# Cameron's theorem for the sliced path integral: solution key

**Question.** A free spinless particle of mass $m$ moves in $\mathbb R^d$ with $H=p^2/(2m)$. It evolves through the complex time
$$\tau=t-\tfrac{i}{2}\hbar\beta,\qquad t\ge 0,\quad \beta=\frac{1}{k_BT}>0 .$$

(a) Find the kernel of one of $N$ equal slices.
(b) Show that the slice kernels define a consistent family of densities.
(c) Find the total variation of the $N$-slice density.
(d) Decide for which $t$ a countably additive complex measure on paths has these densities.
(e) Treat real time, $\beta=0$ and $t>0$.
(f) Compare the signed and absolute path sums for fixed endpoints.
(g) Evaluate the results for a proton at 300 K.

## Premises and conventions

- The evolution operator is $U=e^{-iH\tau/\hbar}=e^{-iHt/\hbar}e^{-\beta H/2}$. A dimensionless parameter $s\in[0,1]$ labels the fraction of $\tau$ that has elapsed, so that one of $N$ equal slices has width $\epsilon=1/N$ in $s$.
- Square roots are principal, and $z^{d/2}$ means $(\sqrt z)^d$.
- $\Omega$ is the set of all paths $x:[0,1]\to\mathbb R^d$ with a fixed start $x(0)=x_0$. Its σ-algebra $\mathcal F$ is generated by the evaluations $x\mapsto x(s)$.
- A complex measure $\mu$ is a countably additive function $\mathcal F\to\mathbb C$. Its total variation $|\mu|(\Omega)$ is the supremum of $\sum_j|\mu(A_j)|$ over finite partitions of $\Omega$ into sets $A_j\in\mathcal F$.
- Two theorems of measure theory are used. First, the total variation of a complex measure is finite. Second, a complex measure with an integrable density $\rho$ has total variation $\int|\rho|$.

## (a) The slice kernel

**A Gaussian integral.** For $\operatorname{Re}a>0$ and real $k$, let
$$F(k)=\int_{-\infty}^{\infty}e^{-au^2+iku}\,du .$$
Differentiate under the integral, write $u\,e^{-au^2}=-\frac{1}{2a}\frac{d}{du}e^{-au^2}$, and integrate by parts. The boundary terms vanish because $\operatorname{Re}a>0$, and
$$F'(k)=\frac{i}{2a}\int_{-\infty}^{\infty}e^{-au^2}\,(ik)\,e^{iku}\,du=-\frac{k}{2a}F(k).$$
Hence $F(k)=F(0)\,e^{-k^2/(4a)}$. For real $a>0$, $F(0)=\sqrt{\pi/a}$. Both sides of this equation are analytic in the half-plane $\operatorname{Re}a>0$, so by the identity theorem they agree throughout it:
$$\int_{-\infty}^{\infty}e^{-au^2+iku}\,du=\sqrt{\frac{\pi}{a}}\;e^{-k^2/(4a)} .\tag{1}$$

**Application.** In the momentum representation, the evolution over one slice multiplies by $e^{-i\tau p^2/(2m\hbar N)}$. With $r=x-y$, the position kernel is therefore
$$\langle x|e^{-iH\tau/(\hbar N)}|y\rangle=\int\frac{d^dp}{(2\pi\hbar)^d}\;e^{ip\cdot r/\hbar}\,e^{-i\tau p^2/(2m\hbar N)} .$$
Each component is of the form (1) with $a=i\tau/(2m\hbar N)$ and $k=r_j/\hbar$. The condition on $a$ holds, since $\operatorname{Re}a=\beta/(4mN)>0$. Define
$$L=\frac{m}{i\hbar\tau}=-\frac{im}{\hbar\tau}.$$
Then
$$\frac{1}{(2\pi\hbar)^2}\,\frac{\pi}{a}=\frac{mN}{2\pi i\hbar\tau}=\frac{LN}{2\pi},\qquad \frac{r^2}{4\hbar^2a}=\frac{mNr^2}{2i\hbar\tau}=\frac{LNr^2}{2}.$$
With $\epsilon=1/N$ the slice kernel is
$$K_\epsilon(r)=\left(\frac{L}{2\pi\epsilon}\right)^{d/2}\exp\!\left(-\frac{L|r|^2}{2\epsilon}\right).\tag{2}$$

To separate real and imaginary parts, put $b=\hbar\beta/2$, so that $\tau=t-ib$. Multiplying numerator and denominator by $\tau^*=t+ib$ gives
$$L=\frac{m}{\hbar}\,\frac{-i(t+ib)}{t^2+b^2}=\frac{m}{\hbar}\,\frac{b-it}{t^2+b^2}.\tag{3}$$
Thus $\operatorname{Re}L>0$ for $\beta>0$, and $L$ is real exactly when $t=0$.

## (b) Consistency of the densities

Let $0=s_0<s_1<\dots<s_N\le 1$. The density assigned to the positions $x_k=x(s_k)$ is
$$\rho_N(x_1,\dots,x_N)=\prod_{k=1}^{N}K_{s_k-s_{k-1}}(x_k-x_{k-1}).\tag{4}$$
Consistency means that integrating out one position gives the density belonging to the remaining times.

Apply (1) to each component of (2), with $a=L/(2\epsilon)$. The Fourier transform of the kernel is
$$\int K_\epsilon(u)\,e^{ik\cdot u}\,d^du=\left(\sqrt{\frac{L}{2\pi\epsilon}}\sqrt{\frac{2\pi\epsilon}{L}}\right)^{\!d}e^{-\epsilon|k|^2/(2L)}=e^{-\epsilon|k|^2/(2L)} .\tag{5}$$
The product of the two roots is 1, because their arguments are opposite. Two consequences follow.

1. At $k=0$, equation (5) gives $\int K_\epsilon(u)\,d^du=1$. Integrating out the last position therefore removes the last factor of (4).
2. The transforms for widths $\epsilon$ and $\epsilon'$ multiply to the transform for width $\epsilon+\epsilon'$. The kernels are integrable, so the convolution theorem and the uniqueness of the Fourier transform give
$$\int K_{\epsilon}(x-z)\,K_{\epsilon'}(z-y)\,d^dz=K_{\epsilon+\epsilon'}(x-y).\tag{6}$$
Integrating out an intermediate position therefore merges its two neighbouring slices.

The family (4) is consistent for every $L$ with $\operatorname{Re}L>0$, and each member has total integral 1. An obstruction to a path measure must then come from another source, which part (c) identifies.

## (c) Total variation after $N$ slices

The modulus of (2) is
$$|K_\epsilon(u)|=\left(\frac{|L|}{2\pi\epsilon}\right)^{d/2}\exp\!\left(-\frac{(\operatorname{Re}L)\,|u|^2}{2\epsilon}\right).$$
This is a real Gaussian, and (1) with $k=0$ and $a=\operatorname{Re}L/(2\epsilon)$ integrates it:
$$\int|K_\epsilon(u)|\,d^du=\left(\frac{|L|}{2\pi\epsilon}\right)^{d/2}\left(\frac{2\pi\epsilon}{\operatorname{Re}L}\right)^{d/2}=\left(\frac{|L|}{\operatorname{Re}L}\right)^{d/2}.\tag{7}$$
The slice width has cancelled. Making a slice thinner leaves its factor unchanged.

In (4), change variables from positions to increments $u_k=x_k-x_{k-1}$. Each $x_k$ equals $x_0+u_1+\dots+u_k$, so the Jacobian matrix is triangular with unit diagonal and its determinant is 1. The integral of $|\rho_N|$ factorises into $N$ copies of (7):
$$V_N=\int|\rho_N|\,d^dx_1\cdots d^dx_N=g^{Nd/2},\qquad g=\frac{|L|}{\operatorname{Re}L}.\tag{8}$$

From (3), $|L|=(m/\hbar)(t^2+b^2)^{-1/2}$ and $\operatorname{Re}L=(m/\hbar)\,b/(t^2+b^2)$. The mass cancels in the quotient:
$$g=\frac{\sqrt{t^2+b^2}}{b}=\sqrt{1+\left(\frac{2t}{\hbar\beta}\right)^{2}},\qquad V_N=\left[1+\left(\frac{2t}{\hbar\beta}\right)^{2}\right]^{Nd/4}.\tag{9}$$

## (d) The theorem

**Definition.** A complex measure $\mu$ on $(\Omega,\mathcal F)$ *represents* the kernel if, for every choice of times in (4) and every bounded Borel set $B\subset\mathbb R^{Nd}$,
$$\mu\{x:(x(s_1),\dots,x(s_N))\in B\}=\int_B\rho_N .\tag{10}$$

**Theorem.** For $\operatorname{Re}L>0$, a representing complex measure exists if and only if $L$ is real.

**Step 1: a lower bound.** Suppose that $\mu$ represents the kernel. Fix the times and a bounded Borel set $B$, and divide $B$ into finitely many disjoint Borel sets $B_j$. The path sets
$$A_j=\{x:(x(s_1),\dots,x(s_N))\in B_j\}$$
belong to $\mathcal F$ and are disjoint. Together with the complement of their union they form a finite partition of $\Omega$, so
$$\sum_j\left|\int_{B_j}\rho_N\right|=\sum_j|\mu(A_j)|\le|\mu|(\Omega).$$
The density $\rho_N$ is bounded, hence integrable on $B$. The supremum of the left side over all such divisions is the total variation of the measure with density $\rho_N$ on $B$, which equals $\int_B|\rho_N|$. Therefore
$$\int_B|\rho_N|\le|\mu|(\Omega).\tag{11}$$
Let $B$ increase to $\mathbb R^{Nd}$. By monotone convergence,
$$V_N\le|\mu|(\Omega)\qquad\text{for every }N.\tag{12}$$

**Step 2: non-real $L$.** If $L$ is not real, then $|L|>\operatorname{Re}L$ and $g>1$. By (8), $V_N=g^{Nd/2}\to\infty$ as $N\to\infty$. Inequality (12) then forces $|\mu|(\Omega)=\infty$, which contradicts the finiteness of the total variation of a complex measure. No representing measure exists.

**Step 3: real $L$.** If $L>0$, the densities (4) are positive. By part (b) they have integral 1 and are consistent. Kolmogorov's extension theorem, which applies to consistent probability distributions on $\mathbb R^d$, supplies a probability measure on $(\Omega,\mathcal F)$ that satisfies (10). $\blacksquare$

By (3), the representing measure exists for $t=0$ and fails to exist for every $t>0$, at any temperature $T>0$.

**Continuous paths.** Replace $\Omega$ by its subset of continuous paths, with the σ-algebra generated by the evaluations. Step 1 used the disjointness of preimages and equation (10), and both keep their form on this subset. The non-existence in Step 2 therefore holds there as well.

## (e) Real time

For $\beta=0$ and $t>0$, (3) becomes $L=-im/(\hbar t)$, with $\operatorname{Re}L=0$. The kernel is defined by (2) with this $L$. In terms of the physical time step $\Delta t=t/N$, the exponent is $im|r|^2/(2\hbar\,\Delta t)$. Its modulus is constant:
$$|K_{1/N}(u)|=\left(\frac{mN}{2\pi\hbar t}\right)^{d/2}.$$

Let $B$ be the set of positions for which every component of every increment lies in $[-\ell,\ell]$. This set is bounded, because each $x_k$ is $x_0$ plus a sum of at most $N$ bounded increments. The unit Jacobian gives
$$\int_B|\rho_N|=\left(2\ell\,\sqrt{\frac{mN}{2\pi\hbar t}}\right)^{Nd}\longrightarrow\infty\qquad(\ell\to\infty).\tag{13}$$
Inequality (11) used the boundedness of $\rho_N$ and equation (10), so it applies here too. It is violated at every $N\ge1$, including a single slice. In real time the total variation is infinite at each finite $N$, whereas for $\beta>0$ and $t>0$ it is finite at each $N$ and diverges as $N$ grows.

## (f) Fixed endpoints

Return to $\beta>0$ and take $N$ equal slices with both endpoints fixed and separated by $r=x_N-x_0$. By (6), the signed integral over the $N-1$ intermediate positions is $K_1(r)$ for every $N$.

For the absolute integral, let $G_\epsilon$ denote the kernel (2) with $L$ replaced by $\operatorname{Re}L$. The modulus of the slice kernel is then
$$|K_\epsilon(u)|=g^{d/2}\,G_\epsilon(u).$$
Equation (6) holds for $G_\epsilon$ as well, since $\operatorname{Re}L>0$. The absolute integral is therefore
$$\int\prod_{k=1}^{N}|K_{1/N}(x_k-x_{k-1})|\;d^dx_1\cdots d^dx_{N-1}=g^{Nd/2}\,G_1(r).$$
The modulus of the signed integral is $|K_1(r)|=g^{d/2}G_1(r)$. The quotient of signed to absolute sum is
$$\Phi_N=\frac{g^{d/2}G_1(r)}{g^{Nd/2}G_1(r)}=g^{-(N-1)d/2},\tag{14}$$
independent of the endpoints. It is the modulus of the mean phase factor when paths are drawn with probability proportional to $|\rho_N|$. For $t>0$ it tends to zero as $N\to\infty$, while the propagator itself does not change with $N$.

## (g) Proton at 300 K

Take a free proton in $d=3$ dimensions, with $T=$ 300 K and $t=$ 50 fs. The imaginary part of the complex time has magnitude
$$b=\frac{\hbar\beta}{2}=\frac{\hbar}{2k_BT},$$
which is 12.7 fs. Equation (9) gives $t/b=$ 3.93 and $g=$ 4.05. Each slice multiplies the total variation by $g^{3/2}=$ 8.16.

The proton mass enters through the width of the slice modulus. By (7) and (3), $|K_{1/N}|$ is proportional to a Gaussian whose standard deviation per component is
$$\sigma_N=\frac{1}{\sqrt{N\operatorname{Re}L}}=\sqrt{\frac{\hbar\,(t^2+b^2)}{N\,m\,b}} .$$

Equations (8) and (14) then give the following values.

| $N$ | $\sigma_N$ (nm) | $V_N=g^{3N/2}$ | $\Phi_N=g^{-3(N-1)/2}$ |
|---|---|---|---|
| 4 | 0.0574 | 4430 | 0.00184 |
| 16 | 0.0287 | 3.86 × 10¹⁴ | 2.11 × 10⁻¹⁴ |
| 64 | 0.0144 | 2.22 × 10⁵⁸ | 3.68 × 10⁻⁵⁸ |

In every row the signed integral of $\rho_N$ over all positions is 1. The steps shrink as $N^{-1/2}$, yet $V_N$ grows geometrically, because the factor (7) does not depend on the slice width. By (12), no complex measure on the proton's paths can have these densities for all $N$.

For which real times $t$ does the total variation stay bounded as the slices are refined? The plot shows $V_N$ on a logarithmic scale against $t$ for $N=$ 4, 16 and 64, with $d=3$ and $T=$ 300 K held fixed. The curves meet only at $t=0$, where $V_N=1$, and at every $t>0$ a larger $N$ gives a larger total variation.

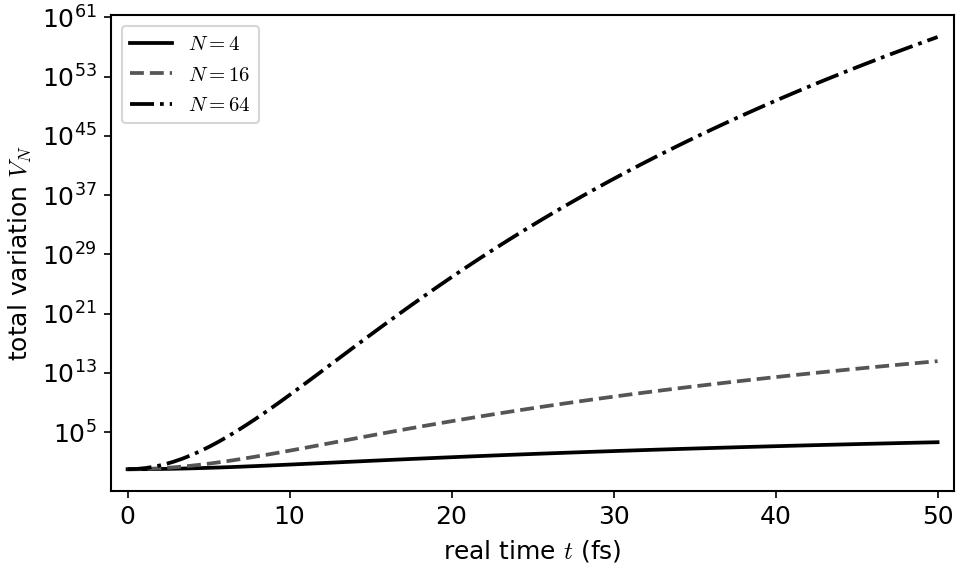

